\section*{Conventions and statement}

\paragraph{Which orbitals?}
Two electrons occupy two real, orthonormal spatial orbitals $a$ and $b$, localised on the two equivalent halves of a bond. The example is a model of the Si--Si bond at an oxygen vacancy in a gate oxide, with $a$ and $b$ the orthogonalised hybrids that the two silicon atoms point at each other. Every other orbital is taken to be either empty or doubly occupied throughout, so that it factors out of the state. The delocalised orbitals of the same bond are
\begin{equation}\label{eq:gu}
g=\frac{a+b}{\sqrt2},\qquad u=\frac{a-b}{\sqrt2}.
\end{equation}
The same letters with a spin index $\sigma$ denote fermion operators, with $n_{a\sigma}=a^\dagger_\sigma a_\sigma$ and $n_a=n_{a\uparrow}+n_{a\downarrow}$, and likewise for $b$, $g$ and $u$. Orthogonality makes the operators of one orbital anticommute with those of its partner. Each orbital of the pair $(a,b)$, or of the pair $(g,u)$, is therefore a subsystem with four states. They are listed in the order $0,\uparrow,\downarrow,2$: empty, singly occupied with either spin, doubly occupied.

\paragraph{What do $g$ and $u$ label?}
Let $P$ interchange $a^\dagger_\sigma$ and $b^\dagger_\sigma$ and leave the vacuum unchanged. It keeps $g^\dagger_\sigma$ and reverses the sign of $u^\dagger_\sigma$, so $P=(-1)^{n_u}$. Of the six two-electron states, four have $n_u=1$ and are odd. The even sector is spanned by the closed shells $|g\bar g\rangle=g^\dagger_\uparrow g^\dagger_\downarrow|\mathrm{vac}\rangle$ and $|u\bar u\rangle=u^\dagger_\uparrow u^\dagger_\downarrow|\mathrm{vac}\rangle$, both singlets. The bond is described by an even state with real coefficients,
\begin{equation}\label{eq:psi}
|\Psi\rangle=c_g|g\bar g\rangle+c_u|u\bar u\rangle,\qquad c_g^2+c_u^2=1.
\end{equation}

\paragraph{Which entropy?}
Call the orbitals of either pair 1 and 2. Their joint density operator $\rho_{12}$ acts on sixteen states. Tracing out one orbital leaves the $4\times4$ density matrix $\rho_1$ or $\rho_2$ of the other. The entropies and the mutual information are
\begin{equation}\label{eq:def}
s_i=-\mathrm{tr}\,\rho_i\ln\rho_i,\qquad
s_{12}=-\mathrm{tr}\,\rho_{12}\ln\rho_{12},\qquad
I_{12}=s_1+s_2-s_{12}.
\end{equation}
Logarithms are natural, $0\ln0=0$, and $I_{12}$ is defined without a factor $1/2$. The entropy of two alternatives is written
\begin{equation}\label{eq:eta}
\eta(z)=-z\ln z-(1-z)\ln(1-z).
\end{equation}

\paragraph{What is to be shown?}
Let the ionic weight $w$ be the probability of finding both electrons in the same localised orbital. The three statements are
\begin{equation}\label{eq:sg}
s_g=s_u=-c_g^2\ln c_g^2-c_u^2\ln c_u^2,
\end{equation}
\begin{equation}\label{eq:sa}
s_a=s_b=\ln2-w\ln w-(1-w)\ln(1-w),
\end{equation}
\begin{equation}\label{eq:I}
s_{12}=0,\qquad I_{12}=2s_1\quad\mbox{in either basis}.
\end{equation}
As the bond goes from the uncorrelated limit to dissociation, $s_g$ rises from $0$ to $\ln2$ and $s_a$ falls from $\ln4$ to $\ln2$.

\paragraph{What does dissociation mean here?}
The path is fixed by the model Hamiltonian
\begin{equation}\label{eq:H}
H=-tT+UD+Vn_an_b,
\end{equation}
\begin{equation}\label{eq:TD}
T=\sum_\sigma\left(a^\dagger_\sigma b_\sigma+b^\dagger_\sigma a_\sigma\right),\qquad
D=n_{a\uparrow}n_{a\downarrow}+n_{b\uparrow}n_{b\downarrow}.
\end{equation}
Here $t\ge0$ is the hopping energy, $U$ the repulsion within one localised orbital and $V$ the repulsion between the two, with $\Delta=U-V>0$. The common orbital energy is set to zero. For two electrons $D$ is the projector on the ionic configurations, so $w=\langle D\rangle$ and $n_an_b=1-D$. Substituting (\ref{eq:gu}) gives $T=n_g-n_u$. Hence
\begin{equation}\label{eq:H2}
H=V+\Delta\,D-tT=V+\Delta\,D-t\,(n_g-n_u).
\end{equation}
This operator commutes with $P$, and $\Psi$ is taken to be its lowest even state. Define an energy $\Omega$ and an angle $\theta$ by
\begin{equation}\label{eq:theta}
\Omega=\sqrt{\Delta^2+16t^2},\qquad
\cos\theta=\frac{4t}{\Omega},\qquad
\sin\theta=\frac{\Delta}{\Omega}.
\end{equation}
The uncorrelated limit $\Delta/t\to0$ is $\theta\to0$. Dissociation is $t\to0$ at positive $\Delta$, that is, $\theta\to\pi/2$.

\section*{First derivation: Schmidt decomposition of the wavefunction}

\paragraph{Why is the partial trace a matrix product?}
Build the product states $|\alpha,\beta\rangle$ with the creators of orbital 1 to the left of those of orbital 2, and with spin up to the left of spin down within an orbital. An operator on one orbital that contains an even number of fermion operators passes the creators of the other without a change of sign, so the ordinary partial trace yields its expectation values. For a real coefficient matrix $C$,
\begin{equation}\label{eq:C}
|\Psi\rangle=\sum_{\alpha,\beta}C_{\alpha\beta}|\alpha,\beta\rangle,\qquad
\rho_1=CC^{\mathsf T},\qquad \rho_2=C^{\mathsf T}C.
\end{equation}
By the singular value decomposition, both products have the same eigenvalues, the squares of the singular values of $C$. These singular values are the Schmidt coefficients, and $s_1=s_2$ follows in any orthonormal pair of orbitals.

\paragraph{Why do two of the four eigenvalues vanish for $g$?}
With $g$ as orbital 1 and $u$ as orbital 2, the state (\ref{eq:psi}) reads $c_g|2,0\rangle+c_u|0,2\rangle$. The rows of $C$ that belong to single occupation are zero, and
\begin{equation}\label{eq:rhog}
\rho_g=\mathrm{diag}\left(c_u^2,\,0,\,0,\,c_g^2\right),\qquad
\rho_u=\mathrm{diag}\left(c_g^2,\,0,\,0,\,c_u^2\right).
\end{equation}
Inserting these eigenvalues in (\ref{eq:def}) gives (\ref{eq:sg}).

\paragraph{Where does the minus sign of the covalent singlet come from?}
Expanding the two closed shells with (\ref{eq:gu}) gives
\begin{equation}\label{eq:expand}
\begin{array}{l}
g^\dagger_\uparrow g^\dagger_\downarrow=\frac12\left(a^\dagger_\uparrow a^\dagger_\downarrow+b^\dagger_\uparrow b^\dagger_\downarrow+a^\dagger_\uparrow b^\dagger_\downarrow+b^\dagger_\uparrow a^\dagger_\downarrow\right),\\[4pt]
u^\dagger_\uparrow u^\dagger_\downarrow=\frac12\left(a^\dagger_\uparrow a^\dagger_\downarrow+b^\dagger_\uparrow b^\dagger_\downarrow-a^\dagger_\uparrow b^\dagger_\downarrow-b^\dagger_\uparrow a^\dagger_\downarrow\right).
\end{array}
\end{equation}
With $a$ as orbital 1, the last term of each line is out of order, and $b^\dagger_\uparrow a^\dagger_\downarrow=-a^\dagger_\downarrow b^\dagger_\uparrow$ supplies the sign. The normalised ionic and covalent states are therefore
\begin{equation}\label{eq:ioncov}
|\mathrm{ion}\rangle=\frac{|2,0\rangle+|0,2\rangle}{\sqrt2},\qquad
|\mathrm{cov}\rangle=\frac{|{\uparrow},{\downarrow}\rangle-|{\downarrow},{\uparrow}\rangle}{\sqrt2},
\end{equation}
and (\ref{eq:expand}) becomes
\begin{equation}\label{eq:shells}
|g\bar g\rangle=\frac{|\mathrm{ion}\rangle+|\mathrm{cov}\rangle}{\sqrt2},\qquad
|u\bar u\rangle=\frac{|\mathrm{ion}\rangle-|\mathrm{cov}\rangle}{\sqrt2}.
\end{equation}

\paragraph{How is $w$ related to the coefficients?}
By (\ref{eq:shells}) the ionic amplitude of $\Psi$ is $(c_g+c_u)/\sqrt2$ and the covalent amplitude is $(c_g-c_u)/\sqrt2$. Squaring the first gives
\begin{equation}\label{eq:w}
w=\frac{(c_g+c_u)^2}{2}=\frac12+c_gc_u.
\end{equation}
The single determinant $|g\bar g\rangle$ is thus half ionic, and an admixture of $|u\bar u\rangle$ with the opposite sign lowers the ionic weight.

\paragraph{Where does the extra $\ln2$ come from?}
Put $x=(c_g+c_u)/2$ and $y=(c_g-c_u)/2$, so that $x^2=w/2$ and $y^2=(1-w)/2$. In the localised basis
\begin{equation}\label{eq:Cloc}
C=\left(\begin{array}{cccc}
0&0&0&x\\
0&0&y&0\\
0&-y&0&0\\
x&0&0&0
\end{array}\right),\qquad
\rho_a=\mathrm{diag}\left(\frac w2,\frac{1-w}2,\frac{1-w}2,\frac w2\right).
\end{equation}
Each eigenvalue occurs twice, which gives
\begin{equation}\label{eq:split}
s_a=-w\ln\frac w2-(1-w)\ln\frac{1-w}2=\ln2+\eta(w).
\end{equation}
This is (\ref{eq:sa}). The term $\eta(w)$ belongs to the alternative ionic or covalent. Either case leaves a further choice between two equally likely states, empty or full in the first and up or down in the second. These choices contribute $w\ln2+(1-w)\ln2=\ln2$.

\paragraph{Why does the pair have no entropy?}
The two orbitals carry the whole state, so $\rho_{12}=|\Psi\rangle\langle\Psi|$, with one eigenvalue $1$ and fifteen eigenvalues $0$. The change of orbitals (\ref{eq:gu}) acts unitarily on the sixteen states and preserves this spectrum. Thus $s_{12}=0$ in both bases, and $s_1=s_2$ completes (\ref{eq:I}).

\paragraph{Which coefficients belong to the bond?}
Since $D$ keeps $|\mathrm{ion}\rangle$ and annihilates $|\mathrm{cov}\rangle$, (\ref{eq:shells}) shows that all four of its matrix elements between the closed shells equal $1/2$. The operator $T$ is diagonal there, with entries $2$ and $-2$. In the basis $|g\bar g\rangle$, $|u\bar u\rangle$, the Hamiltonian (\ref{eq:H2}) is
\begin{equation}\label{eq:CI}
H=\frac{U+V}{2}+\left(\begin{array}{cc}-2t&\Delta/2\\ \Delta/2&2t\end{array}\right)
=\frac{U+V}{2}-\frac\Omega2\left(\begin{array}{cc}\cos\theta&-\sin\theta\\ -\sin\theta&-\cos\theta\end{array}\right).
\end{equation}
The last matrix has eigenvalues $\pm1$. The angle subtraction formulas show that its eigenvector for $+1$, the lower state, is
\begin{equation}\label{eq:coef}
c_g=\cos\frac\theta2,\qquad c_u=-\sin\frac\theta2.
\end{equation}
With (\ref{eq:w}), the weights that enter the two entropies are
\begin{equation}\label{eq:weights}
c_u^2=\frac{1-\cos\theta}{2},\qquad w=\frac{1-\sin\theta}{2}.
\end{equation}

\section*{Second derivation: conservation laws and energy derivatives}

\paragraph{Why is a one-orbital density matrix diagonal?}
This route finds the density matrices from expectation values, without solving for an eigenvector. Let $\rho_{12}$ commute with the electron number $N$ and the spin projection $S_z$. The four states of an orbital have the labels $(0,0)$, $(1,\frac12)$, $(1,-\frac12)$ and $(2,0)$ under these two operators, and no two labels agree. An off-diagonal element of $\rho_i$ is the expectation value of an operator that turns one of the four states into another, and that operator shifts $N$ or $S_z$. Its trace with $\rho_{12}$ therefore vanishes.

\paragraph{Which averages fix the diagonal?}
The projectors on the four states are $(1-n_{i\uparrow})(1-n_{i\downarrow})$, $n_{i\uparrow}(1-n_{i\downarrow})$, $(1-n_{i\uparrow})n_{i\downarrow}$ and $n_{i\uparrow}n_{i\downarrow}$. Write $\nu_i=\langle n_i\rangle$ and $d_i=\langle n_{i\uparrow}n_{i\downarrow}\rangle$. A singlet is invariant under spin rotations, so each spin has mean occupation $\nu_i/2$, and
\begin{equation}\label{eq:diag}
\rho_i=\mathrm{diag}\left(1-\nu_i+d_i,\;\frac{\nu_i}{2}-d_i,\;\frac{\nu_i}{2}-d_i,\;d_i\right).
\end{equation}
The mean occupation and the double occupation of an orbital thus determine its entropy.

\paragraph{How is the energy found without a wavefunction?}
Introduce the parity $Z=(-1)^{n_a}$. For two electrons it is $+1$ on ionic and $-1$ on covalent configurations, so $Z=2D-1$, which commutes with $P$. Each term of $T$ changes $n_a$ by one and therefore reverses $Z$. In the even sector $n_u$ is $0$ or $2$, so $T=n_g-n_u$ has the values $\pm2$. Within that sector, then,
\begin{equation}\label{eq:algebra}
Z^2=1,\qquad T^2=4,\qquad TZ+ZT=0.
\end{equation}
Write (\ref{eq:H2}) as $H=(U+V)/2+M$. The cross terms cancel in the square of $M$:
\begin{equation}\label{eq:M}
M=\frac\Delta2Z-tT,\qquad M^2=\frac{\Delta^2}{4}+4t^2=\frac{\Omega^2}{4}.
\end{equation}
From (\ref{eq:algebra}), $ZTZ=-T$ and $TZT=-4Z$. Taking traces and using cyclic invariance gives $\mathrm{tr}\,T=\mathrm{tr}\,Z=0$, and hence $\mathrm{tr}\,M=0$. The sector has two dimensions, so each of the eigenvalues $\pm\Omega/2$ of $M$ occurs once. The lower energy is
\begin{equation}\label{eq:E}
E=\frac{U+V}{2}-\frac12\sqrt{(U-V)^2+16t^2}.
\end{equation}

\paragraph{Is this the ground state?}
The odd states have $n_g=n_u=1$, so $T$ vanishes on them and (\ref{eq:H2}) leaves the energies $V$ and $U$. For $t>0$ one has $\Omega>\Delta$, and $E=V-(\Omega-\Delta)/2$ lies below both. The lowest even state is then the nondegenerate two-electron ground state.

\paragraph{How do derivatives give the averages?}
The Hellmann--Feynman theorem states that $\partial E/\partial\lambda=\langle\partial H/\partial\lambda\rangle$ for a normalised, nondegenerate eigenstate of a Hermitian operator that depends smoothly on a parameter $\lambda$. It applies within the even sector, which is independent of the parameters and has the gap $\Omega>0$. By (\ref{eq:H}), $\partial H/\partial U=D$ and $\partial H/\partial t=-T$, with the other parameters held fixed. Differentiating (\ref{eq:E}) gives
\begin{equation}\label{eq:HF}
w=\frac{\partial E}{\partial U}=\frac12\left(1-\frac\Delta\Omega\right),\qquad
\langle T\rangle=-\frac{\partial E}{\partial t}=\frac{8t}{\Omega}.
\end{equation}

\paragraph{What does symmetry add for $a$ and $b$?}
Invariance under $P$ makes the two localised orbitals equivalent. Their occupations add up to $2$ and their double occupations to $\langle D\rangle$, so $\nu_a=\nu_b=1$ and $d_a=d_b=w/2$. Equation (\ref{eq:diag}) then assigns the probability $w/2$ to the empty and to the full state, and $(1-w)/2$ to each spin. The entropy of these four probabilities is $s_a=s_b=\ln2+\eta(w)$, which is (\ref{eq:sa}).

\paragraph{What does it add for $g$ and $u$?}
From $n_g+n_u=2$ and $n_g-n_u=T$ follow $\nu_g=1+4t/\Omega$ and $\nu_u=1-4t/\Omega$. Even parity excludes single occupation of either orbital, so $d_g=\nu_g/2$ and $d_u=\nu_u/2$. Equation (\ref{eq:diag}) gives
\begin{equation}\label{eq:q}
\rho_g=\mathrm{diag}(q,\,0,\,0,\,1-q),\qquad
q=\frac12\left(1-\frac{4t}{\Omega}\right),
\end{equation}
and $\rho_u$ has $q$ and $1-q$ interchanged. Hence $s_g=s_u=\eta(q)$. The number $q$ is the probability that both electrons are in $u$, which (\ref{eq:psi}) calls $c_u^2$, so this is (\ref{eq:sg}).

\paragraph{How does purity follow here?}
A density operator in the even sector with the sharp energy $E$ is supported on the eigenspace where $M=-\Omega/2$. That eigenspace has one dimension, so the density operator equals its spectral projector:
\begin{equation}\label{eq:proj}
\rho_{12}=\frac12-\frac M\Omega,\qquad
\rho_{12}^2=\frac14-\frac M\Omega+\frac{M^2}{\Omega^2}=\rho_{12}.
\end{equation}
Outside the even sector it is zero. Its eigenvalues are $0$ and $1$ in any basis, so $s_{12}=0$, and the equalities $s_a=s_b$ and $s_g=s_u$ give (\ref{eq:I}). By (\ref{eq:theta}), the values of $w$ and $q$ in (\ref{eq:HF}) and (\ref{eq:q}) are those of (\ref{eq:weights}). The two routes agree for every $t\ge0$ and $\Delta>0$.

\section*{From the formed bond to the broken bond}

\paragraph{Why do the entropies move in opposite directions?}
Lowering $t$ at fixed $\Delta$ increases $\theta$. Since $\eta'(z)=\ln[(1-z)/z]$, the weights (\ref{eq:weights}) give, for $0<\theta<\pi/2$,
\begin{equation}\label{eq:slopes}
\frac{ds_g}{d\theta}=\frac{\sin\theta}{2}\ln\frac{1+\cos\theta}{1-\cos\theta}>0,\qquad
\frac{ds_a}{d\theta}=-\frac{\cos\theta}{2}\ln\frac{1+\sin\theta}{1-\sin\theta}<0.
\end{equation}
Along this path $q$ rises from $0$ to $1/2$ while $w$ falls from $1/2$ to $0$. With $\eta(0)=0$ and $\eta(1/2)=\ln2$, the entropy $s_g$ rises from $0$ to $\ln2$ and $s_a$ falls from $\ln4$ to $\ln2$. The mutual information $I_{gu}$ rises from $0$ to $2\ln2$, and $I_{ab}$ falls from $4\ln2$ to $2\ln2$. Replacing $\theta$ by $\pi/2-\theta$ interchanges $q$ and $w$, so one curve determines the other:
\begin{equation}\label{eq:mirror}
s_a(\theta)=\ln2+s_g\!\left(\frac\pi2-\theta\right).
\end{equation}

\paragraph{How near to $0$ and $\ln4$ does a formed bond start?}
For small $\Delta/t$, expanding (\ref{eq:q}) and (\ref{eq:HF}) gives $q\simeq(\Delta/8t)^2$ and $1-2w\simeq\Delta/4t$. The expansions of $\eta$ about $0$ and about $1/2$ then yield, to leading order,
\begin{equation}\label{eq:small}
s_g\simeq q\,(1-\ln q),\qquad
\ln4-s_a\simeq\frac{(1-2w)^2}{2}\simeq\frac{\Delta^2}{32t^2}.
\end{equation}
A bond with finite $t$ and positive $\Delta$ therefore has $s_g>0$ and $s_a<\ln4$.

\paragraph{Is it the same $\ln2$ at dissociation?}
At $t=0$ the two density matrices are
\begin{equation}\label{eq:end}
\rho_g=\mathrm{diag}\left(\frac12,0,0,\frac12\right),\qquad
\rho_a=\mathrm{diag}\left(0,\frac12,\frac12,0\right).
\end{equation}
The delocalised orbital has no spin and an uncertain charge, whereas the localised orbital has a sharp charge and an uncertain spin. At the other end, one and the same determinant $|g\bar g\rangle$ has $s_g=0$ and $s_a=\ln4$, the largest entropy of a system with four states. An orbital entropy is thus a property of the state and the chosen orbitals together, and a large value does not imply that the state needs more than one determinant.

\paragraph{What does this mean for a matrix product state?}
A matrix product state on two sites with bond dimension $\chi$ is a factorisation of $C$ into a $4\times\chi$ and a $\chi\times4$ matrix. The smallest $\chi$ that represents $\Psi$ is the rank of $C$. For $t>0$ and $\Delta>0$ this is $2$ in the delocalised basis, by (\ref{eq:rhog}), and $4$ in the localised basis, by (\ref{eq:Cloc}). Since $w<1/2$, keeping the two largest Schmidt coefficients in the localised basis keeps the covalent state and discards the weight $w$. At $t=0$ the rank is $2$ in both bases.

\paragraph{What are the values for the model vacancy?}
Assume $U=6$ eV and $V=4$ eV, so that $\Delta=2.0$ eV, and represent the weakening of the Si--Si bond by the assumed hopping energies in the first column below. The other entries follow from (\ref{eq:HF}), (\ref{eq:q}) and (\ref{eq:sg})--(\ref{eq:I}), and they are results of this model.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (eV) & $c_u^2$ & $s_g$ & $I_{gu}$ & $w$ & $s_a$ & $I_{ab}$\\
\hline
2 & 0.0149 & 0.078 & 0.155 & 0.3787 & 1.357 & 2.713\\
1 & 0.0528 & 0.207 & 0.413 & 0.2764 & 1.283 & 2.565\\
0.5 & 0.1464 & 0.416 & 0.833 & 0.1464 & 1.110 & 2.219\\
0.1 & 0.4019 & 0.674 & 1.348 & 0.0097 & 0.748 & 1.496\\
0 & $1/2$ & 0.693 & 1.386 & 0 & 0.693 & 1.386\\
\hline
\end{tabular}
\end{center}

In the first row the mutual information of the same state is 17 times as large in the localised basis as in the delocalised one. In the third row $4t=\Delta$, so $\theta=\pi/4$, the two weights coincide, and $s_a-s_g=\ln2$ as (\ref{eq:mirror}) requires. In the last row the two bases give the same entropy.

The two entropies lie far apart for a formed bond, with $s_g$ near $0$ and $s_a$ near $\ln4$, and approach $\ln2$ from opposite sides as the bond breaks. The figure shows them against $t$ on a logarithmic axis, at fixed $\Delta=2.0$ eV, with dissociation towards the left. On this axis (\ref{eq:mirror}) makes the curves mirror images about $t=\Delta/4=0.5$ eV, apart from the vertical shift by $\ln2$.

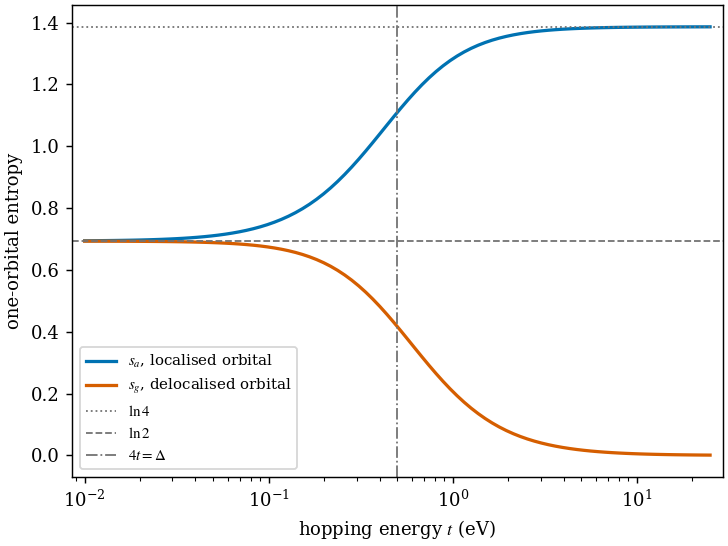

\section*{What each route assumes}

\paragraph{Both routes.}
There are two electrons in two orthonormal orbitals, and all other orbitals factor out. The halves of the bond are equivalent and the state is even under their interchange. The weight $w$ refers to the orthogonal orbitals $a$ and $b$, for which the ionic and covalent states are orthogonal and their weights add up to one. The dependence on $t/\Delta$ rests on the Hamiltonian (\ref{eq:H}) with $t\ge0$ and $\Delta>0$.

\paragraph{The Schmidt route.}
It takes a pure state of the form (\ref{eq:psi}) with real coefficients, together with a fixed order of the fermion operators. Purity is a premise, and it gives both $s_1=s_2$ and $s_{12}=0$. The Hamiltonian enters at the last step, in the choice of coefficients. Equations (\ref{eq:sg})--(\ref{eq:I}) therefore hold for any real normalised pair $c_g$, $c_u$, whether or not the state is an eigenstate. Reversing the sign of $c_u$ sends $w$ to $1-w$ by (\ref{eq:w}) and leaves both entropies unchanged. That the bond ends covalent rather than ionic follows from $\Delta>0$, through the sign in (\ref{eq:coef}), and cannot be read from the entropies.

\paragraph{The energy route.}
Its first step, (\ref{eq:diag}), assumes a density operator that commutes with $N$ and $S_z$ and has equal occupations for the two spins. That step uses neither purity nor the number of orbitals. The remaining steps assume an eigenstate of (\ref{eq:H}) that is nondegenerate within the even sector, and an energy known as a function of $U$ and $t$ with the orbitals held fixed. The equality $s_1=s_2$ comes from the interchange symmetry and the electron count. Purity is deduced, from the single lowest level of the even sector.

\paragraph{Why the restriction to the even sector matters.}
At $t=0$ all four states with $n_a=n_b=1$, the singlet and the three triplet components, have the energy $V$. Their equal mixture is the product $\rho_a\otimes\rho_b$, with both factors equal to the $\rho_a$ of (\ref{eq:end}). It has $s_a=s_b=\ln2$, like the singlet, but $s_{12}=\ln4$ and hence $I_{ab}=0$. The one-orbital entropies therefore do not fix the mutual information. The value $I_{ab}=2\ln2$ of the broken bond belongs to the pure singlet, which is the limit of the ground state as $t\to0$ from above.